# Image-force lowering of a Schottky barrier

## Statement

**Conventions.** SI units are used, and $q>0$ is the elementary charge. The metal fills $x<0$ and the n-type semiconductor fills $x>0$. The symbol $E$ denotes the magnitude of the electric field; the field itself points from the semiconductor towards the metal, so it pushes electrons towards larger $x$. Electron energies are measured from the Fermi level of the metal. The barrier height without image force is $q\phi_{B0}$, the conduction-band energy at $x\to0^+$ when the image energy is left out.

**Premises.**

1. The metal is a perfect conductor with a plane surface, and the semiconductor is a uniform, linear dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The same $\varepsilon$ applies to the image force and to the depletion layer.
2. The electron is a classical point charge. The donor charge and the depletion edge stay fixed while it moves.
3. For the doped junction, the donor charge density is $qN_D$ for $0<x<W$, and the semiconductor is neutral, with zero field, for $x>W$.

**Result A: constant field.** In a constant field $E$ the barrier maximum lies at

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon E}},$$

and its energy is below $q\phi_{B0}$ by

$$q\,\Delta\phi=q\sqrt{\frac{qE}{4\pi\varepsilon}} .$$

**Result B: uniform doping.** Let $\psi_s$ be the band bending in volts, without image force. Result A, taken with the depletion field at the interface, gives

$$\Delta\phi=\left[\frac{q^3N_D\psi_s}{8\pi^2\varepsilon^3}\right]^{1/4}.$$

The depletion field falls with distance from the metal. Let $\Delta\phi_W$ be the lowering in this varying field, and let $\eta=x_m/W$. Then $\eta=\Delta\phi/(4\psi_s)$, and for $\eta<1/4$

$$1-\frac{9\eta}{25}<\frac{\Delta\phi_W}{\Delta\phi}<1-\frac{\eta}{4}.$$

The closed formula is therefore the limit of small $\eta$, and it overestimates the lowering by an amount that these bounds enclose.

## Proof

### Step 1: the image energy

Place an electron of charge $-q$ at distance $x$ from the metal. Its field induces charge on the metal surface. In the region $x>0$, the potential of this induced charge equals that of a point charge $+q$ at $-x$: together with the electron's own potential it vanishes on the surface and at infinity, and it adds no source in $x>0$. By the uniqueness theorem for Poisson's equation it is the required potential.

The electron and its image are $2x$ apart, so the force on the electron is

$$F_x=-\frac{q^2}{4\pi\varepsilon(2x)^2}=-\frac{q^2}{16\pi\varepsilon x^2}.$$

With the energy set to zero at infinity, the image energy is

$$U_{\rm im}(x)=-\int_\infty^x F_s\,ds=\int_\infty^x\frac{q^2}{16\pi\varepsilon s^2}\,ds=-\frac{q^2}{16\pi\varepsilon x}.$$

The integral follows the actual force. This accounts for the image moving with the electron.

### Step 2: the maximum in a constant field

Poisson's equation is linear, so the image energy adds to the energy in the field of the fixed charges. The latter falls by $qEx$ over the distance $x$. Hence

$$U(x)=q\phi_{B0}-qEx-\frac{A}{x},\qquad A=\frac{q^2}{16\pi\varepsilon}.$$

Completing the square gives

$$qEx+\frac{A}{x}=2\sqrt{qEA}+\left(\sqrt{qEx}-\sqrt{\frac{A}{x}}\right)^2 .$$

The square is non-negative and vanishes at the single point $x^2=A/(qE)$. There $U$ has its global maximum, so

$$x_m=\sqrt{\frac{A}{qE}}=\sqrt{\frac{q}{16\pi\varepsilon E}}.$$

The lowering is the remaining term:

$$q\Delta\phi=2\sqrt{qEA}=2\sqrt{\frac{q^3E}{16\pi\varepsilon}}=q\sqrt{\frac{qE}{4\pi\varepsilon}}.$$

This proves Result A. Since $\sqrt{qEA}=qEx_m$, it also gives $\Delta\phi=2Ex_m$.

### Step 3: the field at the interface

Gauss's law with zero field at $x=W$ gives the field magnitude in the depletion layer,

$$E(x)=\frac{qN_D}{\varepsilon}(W-x)=E_s\left(1-\frac{x}{W}\right),\qquad E_s=\frac{qN_DW}{\varepsilon}.$$

The band bending is its integral:

$$\psi_s=\int_0^W E(x)\,dx=\frac{qN_DW^2}{2\varepsilon}=\frac{E_sW}{2}.$$

Solving for the width and then for the field gives

$$W=\sqrt{\frac{2\varepsilon\psi_s}{qN_D}},\qquad E_s=\sqrt{\frac{2qN_D\psi_s}{\varepsilon}}.$$

Insert $E=E_s$ in Result A:

$$\Delta\phi=\left[\frac{q^2E_s^2}{16\pi^2\varepsilon^2}\right]^{1/4}
=\left[\frac{q^2}{16\pi^2\varepsilon^2}\,\frac{2qN_D\psi_s}{\varepsilon}\right]^{1/4}
=\left[\frac{q^3N_D\psi_s}{8\pi^2\varepsilon^3}\right]^{1/4}.$$

From here on, $x_m$ is the position for $E=E_s$. With $E_s=2\psi_s/W$, the relation $\Delta\phi=2E_sx_m$ becomes $\Delta\phi=4\psi_sx_m/W=4\eta\psi_s$.

### Step 4: the effect of the varying field

Integrating $E(x)$ from the interface shows that the energy at $0<x\le W$ lies below $q\phi_{B0}$ by $qL(x)$, where

$$L(x)=E_s\left(x-\frac{x^2}{2W}\right)+\frac{q}{16\pi\varepsilon x}.$$

Set $u=x/x_m$ and use $q/(16\pi\varepsilon)=E_sx_m^2$. Then

$$L=\frac{\Delta\phi}{2}\,g(u),\qquad g(u)=u+\frac1u-\frac{\eta u^2}{2},\qquad
g'(u)=\frac{u^2(1-\eta u)-1}{u^2}.$$

**The stationary points.** On $0<u<1/\eta$ the function $p(u)=u^2(1-\eta u)$ rises from zero to $4/(27\eta^2)$ at $u=2/(3\eta)$ and then falls to zero. For $\eta<1/4$ the peak value exceeds 1, so $p(u)=1$ has two roots $u_1<u_2$. The sign of $g'$ shows that $g$ falls up to $u_1$, rises up to $u_2$, and falls again up to the depletion edge. The energy thus has a local maximum at $u_1$.

**It is the highest point.** At $u=1$, $p=1-\eta<1$, and $1<2/(3\eta)$; hence $u_1>1$. Since $g$ falls between 1 and $u_1$,

$$\Delta\phi_W=\frac{\Delta\phi}{2}g(u_1)<\frac{\Delta\phi}{2}g(1)=\Delta\phi\left(1-\frac{\eta}{4}\right).$$

In particular $\Delta\phi_W<\Delta\phi=4\eta\psi_s<\psi_s$. For $x\ge W$ the energy is $q\phi_{B0}-q\psi_s-A/x$, which is below $q\phi_{B0}-q\psi_s$ and so below the maximum at $u_1$. Between $u_2$ and the depletion edge the energy rises to its value at $x=W$, so it also stays below that maximum.

**The lower bound.** At $u=6/5$, which is less than $2/(3\eta)$,

$$p\left(\frac65\right)=\frac{36}{25}\left(1-\frac{6\eta}{5}\right)>\frac{36}{25}\cdot\frac{7}{10}=\frac{126}{125}>1 .$$

Hence $1<u_1<6/5$. With $u_1+1/u_1>2$ this gives

$$g(u_1)>2-\frac{\eta}{2}\cdot\frac{36}{25}=2-\frac{18\eta}{25}.$$

Multiplication by $\Delta\phi/2$ gives the lower bound and completes the proof of Result B. $\blacksquare$

## Numerical illustration: a model NiSi contact on n-type silicon

The silicide is represented by the perfect conductor of premise 1. The donor density is $N_D=$ 10¹⁹ $\mathrm{cm^{-3}}$ and the applied voltage is zero. The barrier without image force is assumed to be $\phi_{B0}=$ 0.65 V, and the Fermi level in the neutral silicon is assumed to coincide with the conduction-band edge. The band bending is then $\psi_s=\phi_{B0}$. The relative permittivity is the compiled static value for silicon at 300 K, $\varepsilon_r=$ 11.7 (Ioffe Institute).

| Quantity | Formula | Value |
|---|---|---|
| Depletion width | $W=\sqrt{2\varepsilon\psi_s/(qN_D)}$ | 9.17 nm |
| Interface field | $E_s=\sqrt{2qN_D\psi_s/\varepsilon}$ | 1.42 × 10⁸ V/m |
| Position of the maximum | $x_m=\sqrt{q/(16\pi\varepsilon E_s)}$ | 0.466 nm |
| Ratio of lengths | $\eta=x_m/W$ | 0.0508 |
| Lowering, closed formula | $\Delta\phi=[q^3N_D\psi_s/(8\pi^2\varepsilon^3)]^{1/4}$ | 0.1321 V |
| Lowering, varying field | $\Delta\phi_W=\Delta\phi\,g(u_1)/2$ | 0.1304 V |

Here $\eta<1/4$, so the bounds of Result B apply. The root of $u^2(1-\eta u)=1$ is $u_1=$ 1.027, which places the maximum in the varying field at 0.478 nm. The closed formula overestimates the lowering by 1.3 percent of $\Delta\phi_W$. In this model the image force reduces the barrier from 0.65 V to $\phi_{B0}-\Delta\phi_W=$ 0.520 V.

The plot below shows the electron energy near the interface for $N_D=$ 10¹⁹ $\mathrm{cm^{-3}}$, $\phi_{B0}=$ 0.65 V and $\varepsilon_r=$ 11.7, with and without the image force. The image force turns the edge at the metal into a rounded maximum, lower and inside the semiconductor. Around this maximum the curve for the constant field $E_s$ nearly coincides with that for the varying field; farther from the metal it falls clearly below it.

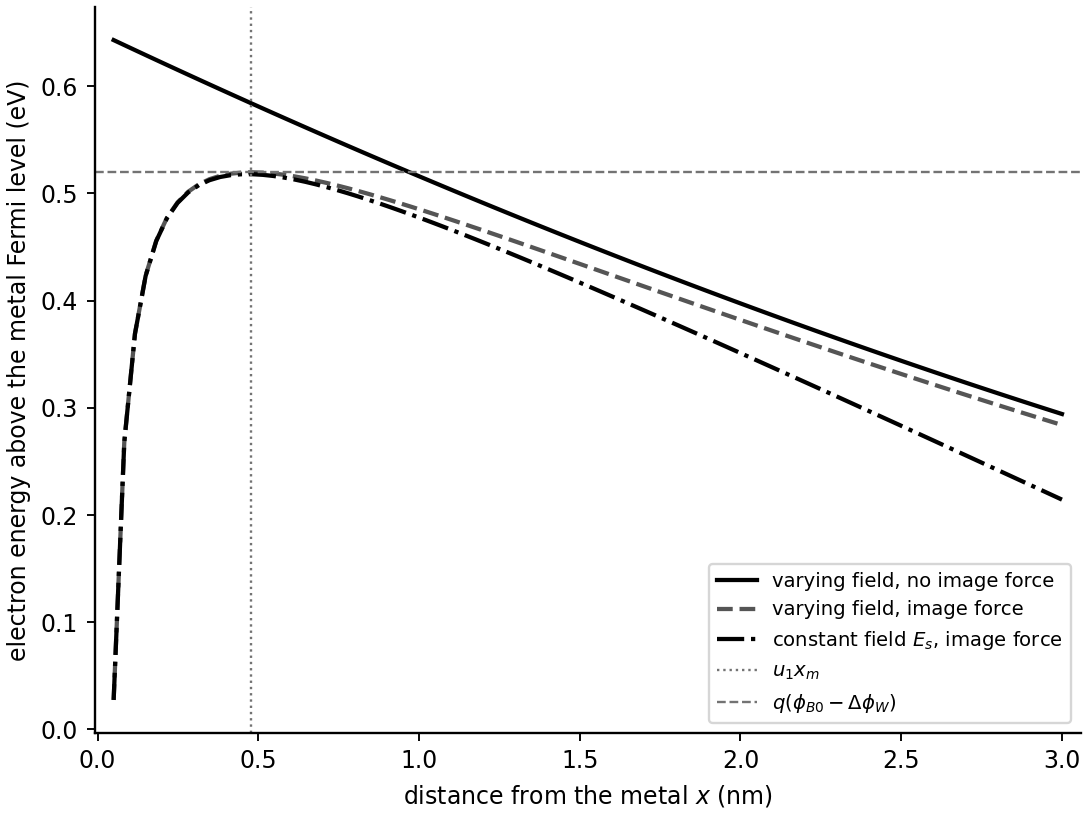

